## Conventions for all problems

Atomic units are used, so energies are in hartree unless another unit is stated. The Hamiltonian is non-relativistic, with fixed nuclei: $\hat H=\hat T+\hat V_{ee}+\sum_i v(\mathbf r_i)$. The electron number $N$ is even, and the ground state $\Psi_0$ is a non-degenerate singlet with energy $E$ and density $n_0$. "Determinant" means a normalised closed-shell determinant $\Phi$ with $N/2$ real, orthonormal, doubly occupied orbitals $\varphi_i$. The minima written below are assumed to exist. The notation $\Psi\to n$ means that $\Psi$ has density $n$.

Three functionals are needed:

$$F[n]=\min_{\Psi\to n}\langle\Psi|\hat T+\hat V_{ee}|\Psi\rangle,\qquad F_D[n]=\min_{\Phi\to n}\langle\Phi|\hat T+\hat V_{ee}|\Phi\rangle,\qquad T_s[n]=\min_{\Phi\to n}\langle\Phi|\hat T|\Phi\rangle .$$

The minimiser in $T_s[n]$ is the Kohn-Sham determinant $\Phi^{KS}_n$. Three correlation energies follow:

- Kohn-Sham: $E_c^{KS}[n]=F[n]-\langle\Phi_n^{KS}|\hat T+\hat V_{ee}|\Phi_n^{KS}\rangle$
- Hartree-Fock-Kohn-Sham: $E_c^{D}[n]=F[n]-F_D[n]$
- Quantum chemistry: $E_c^{QC}=E-E_{HF}$, with $E_{HF}=\min_\Phi\langle\Phi|\hat H|\Phi\rangle$

## Problem 1. A determinant that carries the ground-state density

Show that $E=\min_\Phi\{\langle\Phi|\hat H|\Phi\rangle+E_c^D[n_\Phi]\}$ and that the minimising determinant has density $n_0$.

**Solution.** Sorting the wave functions in the Rayleigh-Ritz principle by their density gives

$$E=\min_n\Big\{F[n]+\int v\,n\,d^3r\Big\}.$$

Insert $F=F_D+E_c^D$. Both $\int vn$ and $E_c^D[n]$ are the same for all determinants of density $n$, so they can be moved inside the search that defines $F_D$:

$$E=\min_n\min_{\Phi\to n}\Big\{\langle\Phi|\hat T+\hat V_{ee}|\Phi\rangle+\int v\,n\,d^3r+E_c^D[n]\Big\}.$$

The two successive minima form one minimum over all determinants, which is the stated formula. The density of a minimising $\Phi$ minimises $F[n]+\int vn$. The minimising $\Psi$ in $F$ for that density then has energy $E$. Since the ground state is non-degenerate, this $\Psi$ is $\Psi_0$ and the density is $n_0$.

## Problem 2. The orbital equations

Assume that $E_c^D$ has a functional derivative $v_c(\mathbf r)=\delta E_c^D/\delta n(\mathbf r)$. Derive the equations for the orbitals of Problem 1.

**Solution.** For a closed-shell determinant $n=2\sum_i\varphi_i^2$ and

$$\langle\Phi|\hat H|\Phi\rangle=2\sum_i\langle\varphi_i|-\tfrac12\nabla^2+v|\varphi_i\rangle+\frac12\iint\frac{n(\mathbf r)n(\mathbf r')}{|\mathbf r-\mathbf r'|}-\sum_{ij}\iint\frac{\varphi_i(\mathbf r)\varphi_j(\mathbf r)\varphi_i(\mathbf r')\varphi_j(\mathbf r')}{|\mathbf r-\mathbf r'|}.$$

Vary $\varphi_i$, with $\delta n=4\varphi_i\,\delta\varphi_i$. Every term acquires the common factor 4. Multipliers enforce orthonormality, and a rotation among the occupied orbitals makes their matrix diagonal:

$$\Big[-\tfrac12\nabla^2+v+v_H+v_c\Big]\varphi_i-\hat K\varphi_i=\varepsilon_i\varphi_i,$$

$$v_H(\mathbf r)=\int\frac{n(\mathbf r')}{|\mathbf r-\mathbf r'|}d^3r',\qquad (\hat K\varphi)(\mathbf r)=\sum_j\varphi_j(\mathbf r)\int\frac{\varphi_j(\mathbf r')\varphi(\mathbf r')}{|\mathbf r-\mathbf r'|}d^3r'.$$

Exchange enters through the non-local Fock operator $\hat K$, and correlation through the multiplicative potential $v_c$. With the functional $E_c^D$ itself, the scheme gives $E$ and $n_0$ by Problem 1. Setting $E_c^D=0$ gives the Hartree-Fock equations.

## Problem 3. The ordering

Prove

$$E_c^{KS}[n_0]\le E_c^{D}[n_0]\le E_c^{QC}\le 0,$$

and show that $E_c^{QC}-E_c^{KS}[n_0]$ is of second order in the difference between the Kohn-Sham and Hartree-Fock orbitals.

**Solution.** Let $\Phi^D$ be the minimiser in $F_D[n_0]$, and write $\Phi^{KS}$ for $\Phi^{KS}_{n_0}$. Both have density $n_0$, so adding $\int vn_0$ to each term of the definitions gives

$$E_c^{KS}[n_0]=E-\langle\Phi^{KS}|\hat H|\Phi^{KS}\rangle,\qquad E_c^{D}[n_0]=E-\langle\Phi^{D}|\hat H|\Phi^{D}\rangle.$$

The search for $E_{HF}$ covers all determinants, the search for $\Phi^D$ covers those of density $n_0$, and $\Phi^{KS}$ is one of the latter. Therefore

$$E\le E_{HF}\le\langle\Phi^D|\hat H|\Phi^D\rangle\le\langle\Phi^{KS}|\hat H|\Phi^{KS}\rangle .$$

Subtracting each member from $E$ reverses the inequalities and gives the ordering.

For the second part, let $\varphi_i$ be the canonical Hartree-Fock orbitals with $\hat f\varphi_i=\varepsilon_i\varphi_i$, and let $\varphi_i+\delta_i$ be the Kohn-Sham orbitals. The part of the energy change linear in $\delta_i$ is

$$4\sum_i\langle\delta_i|\hat f|\varphi_i\rangle=4\sum_i\varepsilon_i\langle\delta_i|\varphi_i\rangle=-2\sum_i\varepsilon_i\langle\delta_i|\delta_i\rangle,$$

because both orbitals are normalised, so that $2\langle\delta_i|\varphi_i\rangle=-\langle\delta_i|\delta_i\rangle$. This part is quadratic, and all other parts contain at least two factors $\delta$.

## Problem 4. Two electrons: the gap in closed form

For $N=2$, show that $E_c^{KS}[n]=E_c^D[n]$, and express $E_c^{QC}-E_c^{KS}[n_0]$ as a sum of two non-negative terms.

**Solution.** A closed-shell determinant of two electrons has one orbital, and $n=2\psi^2$. For $n>0$ a continuous real orbital is $\psi=\sqrt{n/2}$ up to its sign. One determinant belongs to $n$, so both searches return it.

Here exchange cancels half of the Hartree energy. With

$$U_n(\mathbf r)=\frac12\int\frac{n(\mathbf r')}{|\mathbf r-\mathbf r'|}d^3r',\qquad \nabla^2U_n=-2\pi n,$$

the repulsion energy of the determinant is

$$J[n]=\frac12\int U_n\,n\,d^3r=\frac1{4\pi}\int|\nabla U_n|^2d^3r .$$

Let $\varphi$ be the Hartree-Fock orbital, $n_{HF}=2\varphi^2$, and $\hat f=-\tfrac12\nabla^2+v+U_{n_{HF}}$, with $\hat f\varphi=\varepsilon\varphi$. Replacing $\varphi$ by $|\varphi|$ leaves the energy unchanged, so $\varphi$ can be taken positive, and $\varepsilon$ is then the lowest eigenvalue of $\hat f$. Expanding $J$ about $n_{HF}$,

$$J[n]=J[n_{HF}]+\int U_{n_{HF}}(n-n_{HF})\,d^3r+J[n-n_{HF}],$$

gives the determinant energy $2\langle\psi|\hat f|\psi\rangle-J[n_{HF}]+J[n-n_{HF}]$. For $\psi=\varphi$ it is $2\varepsilon-J[n_{HF}]$. With $\psi=\sqrt{n_0/2}$ the difference is

$$E_c^{QC}-E_c^{KS}[n_0]=2\langle\psi|\hat f-\varepsilon|\psi\rangle+\frac1{4\pi}\int|\nabla(U_{n_0}-U_{n_{HF}})|^2d^3r\;\ge0 .$$

Since $(\hat f-\varepsilon)\varphi=0$, the first term equals $2\langle\psi-\varphi|\hat f-\varepsilon|\psi-\varphi\rangle$. Both terms are visibly of second order.

## Problem 5. The gap along the large-$Z$ series

Let $v=-Z/r$ and $N=2$. Assume that the energies, $\varphi$ and $\psi=\sqrt{n_0/2}$ have expansions in $1/Z$ in the scaled coordinate $\mathbf x=Z\mathbf r$, with remainders of the stated order in the norms of Problem 4. Show that the gap is $O(Z^{-2})$, and find the Hartree-Fock energy through order $Z^0$.

**Solution.** In scaled coordinates

$$\hat H/Z^2=\hat h_1+\hat h_2+\frac1Z\frac1{x_{12}},\qquad \hat h=-\tfrac12\nabla^2-\frac1x .$$

The lowest orbital is $\varphi_0=e^{-x}/\sqrt\pi$ with $e_0=-\tfrac12$. Its electrostatic potential is

$$V(x)=\frac1x-e^{-2x}\Big(1+\frac1x\Big),\qquad\langle\varphi_0|V|\varphi_0\rangle=\frac58 .$$

*Hartree-Fock.* With $\varphi=\varphi_0+\varphi_1/Z+\dots$ and $\langle\varphi_0|\varphi_1\rangle=0$, the first order of $\hat f\varphi=\varepsilon\varphi$ reads

$$(\hat h-e_0)\varphi_1=-(V-\tfrac58)\varphi_0 .$$

*Correlated state.* Write $\Psi_0=\varphi_0\varphi_0+\Psi_1/Z+\dots$ with $\Psi_1$ orthogonal to $\varphi_0\varphi_0$. Then

$$(\hat h_1+\hat h_2-2e_0)\Psi_1=-\Big(\frac1{x_{12}}-\frac58\Big)\varphi_0\varphi_0 .$$

Multiply by $\varphi_0(\mathbf x_2)$ and integrate over $\mathbf x_2$. The function $\chi(\mathbf x_1)=\int\varphi_0(\mathbf x_2)\Psi_1\,d^3x_2$ obeys

$$(\hat h-e_0)\chi=-(V-\tfrac58)\varphi_0,\qquad\langle\varphi_0|\chi\rangle=0 .$$

This is the Hartree-Fock equation, and $e_0$ is non-degenerate, so $\chi=\varphi_1$. The first-order density of $\Psi_0$ is $4\varphi_0\chi$, which equals the Hartree-Fock value $4\varphi_0\varphi_1$. Hence $\psi-\varphi=O(Z^{-2})$.

In Problem 4 the first term scales as $Z^2$ times the square of this difference, and the second as $Z$ times its square. Thus

$$E_c^{QC}-E_c^{KS}[n_0]=O(Z^{-2}).$$

*Energy.* Put $\varphi_1=g\varphi_0$ and $G=dg/dx$. The first-order equation becomes

$$\frac{d}{dx}\big(x^2e^{-2x}G\big)=2x^2e^{-2x}\big(V-\tfrac58\big),$$

and integration from 0 gives

$$G=\frac58-\frac3{8x}-\frac3{16x^2}+e^{-2x}\Big(\frac12+\frac3{4x}+\frac3{16x^2}\Big).$$

The order-$Z^0$ energy is $2\langle\varphi_1|\hat h-e_0|\varphi_1\rangle+4\langle\varphi_1|V|\varphi_0\rangle=-2\langle\varphi_1|\hat h-e_0|\varphi_1\rangle$. Therefore

$$E_{HF}=-Z^2+\frac58Z+E_2^{HF}+O(Z^{-1}),$$

$$E_2^{HF}=-4\int_0^\infty x^2e^{-2x}G^2dx=-\frac9{32}\ln\frac43-\frac{13}{432}.$$

The value is $E_2^{HF}=$ -0.11100 hartree.

## Problem 6. A lower bound on the Hartree-Fock energy

An upper bound on $E_c^{QC}=E-E_{HF}$ needs a lower bound on $E_{HF}$. Show for $Z>\tfrac58$, whenever the two-electron Hartree-Fock minimum exists, that

$$E_{HF}\ge L(Z)=-Z^2+\frac58Z+E_2^{HF}-\frac BZ,\qquad B=\int_0^\infty x^2\Big(G\frac{dG}{dx}\Big)^2dx .$$

**Solution.** Let $U(r)$ be a smooth potential that falls off as $1/r$. From $\int|\nabla(U_n-U)|^2d^3r\ge0$ and $\nabla^2U_n=-2\pi n$,

$$J[n]\ge\int U\,n\,d^3r-\frac1{4\pi}\int|\nabla U|^2d^3r .$$

With $n=2\varphi^2$, the energy of every determinant is therefore at least

$$2\epsilon_U-\int_0^\infty r^2\Big(\frac{dU}{dr}\Big)^2dr,$$

where $\epsilon_U$ is the lowest eigenvalue of $-\tfrac12\nabla^2-Z/r+U$.

Choose $U$ so that the positive function $e^{-x+g/Z}$ is an eigenfunction. Its logarithmic derivative in $x$ is $-1+G/Z$. The equation for $G$, in the form $\tfrac12G'+G/x=G+V-\tfrac58$, leads to

$$U=ZV+\frac12\Big(G^2-\frac{25}{64}\Big),\qquad\epsilon_U=-\frac12\Big(Z-\frac58\Big)^2 .$$

For large $x$, $G\to\tfrac58$. The function is therefore normalisable for $Z>\tfrac58$, and $U$ falls off as required. A positive eigenfunction belongs to the lowest eigenvalue.

In the scaled coordinate the field term is

$$\frac1Z\int_0^\infty x^2(ZV'+GG')^2dx=\frac58Z+2\int_0^\infty x^2V'GG'\,dx+\frac BZ .$$

The first part is $Z$ times the electrostatic energy $\tfrac1{4\pi}\int|\nabla V|^2d^3x=\tfrac58$. The second follows by partial integration with $(x^2V')'=-4x^2e^{-2x}$ and the boundary value $x^2V'G^2\to-\tfrac{25}{64}$:

$$2\int_0^\infty x^2V'GG'\,dx=-\frac{25}{64}+4\int_0^\infty x^2e^{-2x}G^2dx=-\frac{25}{64}-E_2^{HF}.$$

Insertion into $2\epsilon_U$ minus the field term cancels $\tfrac{25}{64}$ and leaves $L(Z)$. The integral has the value $B=$ 0.0318 hartree.

## Problem 7. Li⁺ and the limit $Z\to\infty$

Use a correlated trial function to bound the correlation energies of Li⁺ and of further members of the series, and their common limit for $Z\to\infty$.

**Solution.** *Trial function.* In scaled coordinates let $s=x_1+x_2$, $t=x_1-x_2$, $u=x_{12}$, and take

$$\Psi=\frac{e^{-s}}\pi f,\qquad f=\sum_ik_ig_i,\qquad g=(1,\;s,\;t^2,\;u,\;u^2),$$

times the singlet spin function. Averages over $\varphi_0^2\varphi_0^2$ are

$$\langle q\rangle=\int_0^\infty ds\,e^{-2s}\int_0^sdu\int_{-u}^{u}dt\;u(s^2-t^2)\,q .$$

Since $e^{-s}/\pi$ is the ground state of $\hat h_1+\hat h_2$ with energy $-1$, partial integration gives the Ritz quotient

$$\frac{E_R}{Z^2}=\frac{-\langle f^2\rangle+\mathcal K+\langle f^2/u\rangle/Z}{\langle f^2\rangle},\qquad\mathcal K=\frac12\langle|\nabla_1f|^2+|\nabla_2f|^2\rangle .$$

With subscripts for partial derivatives,

$$\mathcal K=\int_0^\infty ds\,e^{-2s}\int_0^sdu\int_{-u}^{u}dt\,\Big\{u(s^2-t^2)(f_s^2+f_t^2+f_u^2)+2f_u\big[s(u^2-t^2)f_s+t(s^2-u^2)f_t\big]\Big\}.$$

All three quantities are quadratic forms in the $k_i$. The lowest root of the resulting five-by-five generalised eigenvalue problem, times $Z^2$, is $E_R(Z)\ge E$.

*Finite $Z$.* Problems 3, 4 and 6 combine into

$$E_c^{KS}[n_0]=E_c^D[n_0]\le E_c^{QC}=E-E_{HF}\le E_R(Z)-L(Z).$$

| Ion | $Z$ | $E_R$ (hartree) | $L$ (hartree) | Upper bound on $E_c$ (hartree) |
|---|---|---|---|---|
| Li⁺ | 3 | -7.2764 | -7.2466 | -0.0298 |
| Be²⁺ | 4 | -13.6526 | -13.6189 | -0.0336 |
| C⁴⁺ | 6 | -32.4037 | -32.3663 | -0.0374 |
| O⁶⁺ | 8 | -59.1542 | -59.1150 | -0.0392 |

For Li⁺ the bound is −0.812 eV. Both definitions of the correlation energy give a value at or below it, and the Kohn-Sham value is the lower one or equal to the other.

*Limit.* Let $E_2$ be the order-$Z^0$ coefficient of $E$. The trial function $(1+q/Z)e^{-s}/\pi$, with $q$ a combination of $s,t^2,u,u^2$, gives at this order

$$E_2\le\frac12\langle|\nabla_1q|^2+|\nabla_2q|^2\rangle+2\Big\langle q\Big(\frac1u-\frac58\Big)\Big\rangle .$$

Let $A$ be the matrix of the first term and $b_i=\langle g_i(1/u-\tfrac58)\rangle$. The minimum of the right-hand side is $-b^TA^{-1}b=$ -0.15547 hartree. By Problem 5 the gap is $O(Z^{-2})$, so both correlation energies share one limit:

$$\lim_{Z\to\infty}E_c^{KS}[n_0]=\lim_{Z\to\infty}E_c^{QC}=E_2-E_2^{HF}.$$

This limit is at most -0.0445 hartree.

The plot below shows the upper bound $E_R(Z)-L(Z)$ on both correlation energies against the nuclear charge, with the five coefficients $k_i$ optimised at each $Z$. The bound falls steadily along the series and approaches the horizontal line, the bound on the common limit, from above.

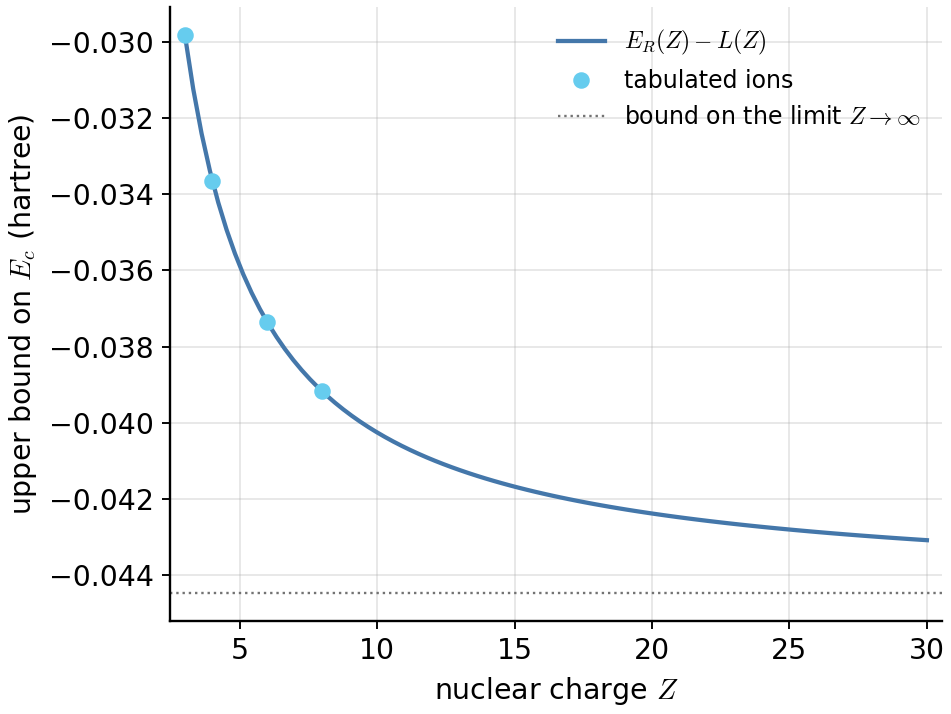

**Result.** For the two-electron series,

$$E_c^{KS}[n_0]=E_c^D[n_0]\le E_c^{QC}<0,\qquad E_c^{QC}-E_c^{KS}[n_0]=O(Z^{-2}),$$

where the strict sign is established for the tabulated ions by their negative bounds, and for the limit by the bound just given.